# How far must a weak line move to get its own peak?

A thin strained silicon layer sits on an unstrained wafer, and both send back Raman light. I modelled the spectrum as two noiseless Lorentzians of equal full width $G$, a distance $|D|$ apart, with the layer supplying a share $w$ of the total area. Then I tracked every maximum and minimum as the lines separate.

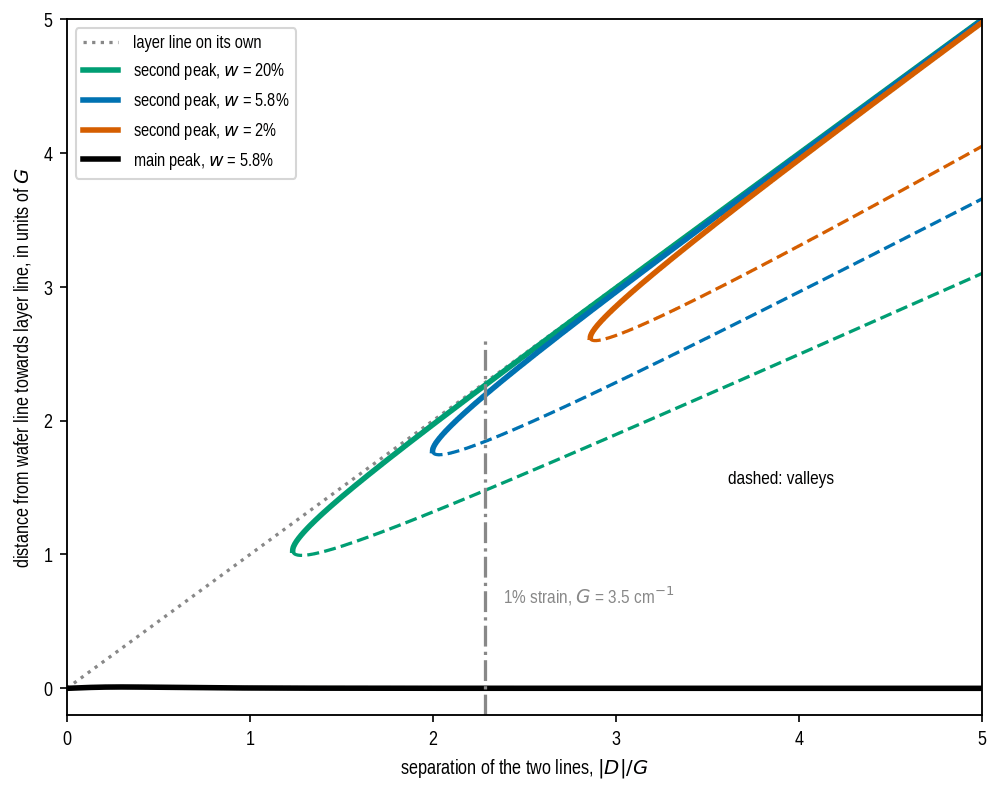

Each coloured loop has a tip on its left, where the second peak (solid) and the valley (dashed) are born together. Left of the tip, the layer is only a lopsidedness in the wafer's line.

What strikes me is how close together the tips are. From green to orange the layer's share drops tenfold, yet the tip moves out by little more than a factor of two. That smells like a cube root.

**Why it could be one.** A new peak needs the layer line to climb faster than the wafer's tail descends. The steepest climb is proportional to the height ratio of the lines, $r=w/(1-w)$. A Lorentzian tail falls as 1/distance², so its slope falls as 1/distance³. Balancing the two gives

$$|D|_{\rm tip}\propto r^{-1/3}.$$

**Quick sum.** I read the green tip at $|D|/G\approx1.23$, where $r=0.25$, and predict the others:

- blue, $r=0.062$: $1.23\times(0.25/0.062)^{1/3}=1.96$
- orange, $r=0.0204$: $1.23\times(0.25/0.0204)^{1/3}=2.84$

Ruler on the plot: both tips land within a few hundredths of these.

That is better than the argument deserves. Close in, the wafer's tail is shallower than its far-out law, which lets the peak appear earlier. But the layer line climbs most steeply before its centre, nearer the wafer line, which delays it. The two errors partly cancel. The second one shows in the figure: every tip hangs below the dotted line, so a newborn peak understates the layer's shift.

**A new case: double the thickness.** Blue is roughly a 15 nm layer under 460 nm light, whose intensity falls by a factor e in about $d=500$ nm. Light crosses the layer going in and coming out, so a thickness $t$ gives $r=e^{2t/d}-1$. For 30 nm, $r=0.127$, and the tip should move to

$$(0.062/0.127)^{1/3}=0.79$$

times its blue position. The upright grey line converts this to strain: it marks 1%, and separation is proportional to strain. Blue tip times 0.79, divided by the grey line's position, gives about 0.7% strain for the first separate peak.

**Next: a 5 nm layer.** Now $r=0.020$, so the orange loop will do as it stands. The grey line passes it on the left without touching. At 1% strain, that layer would have no peak of its own.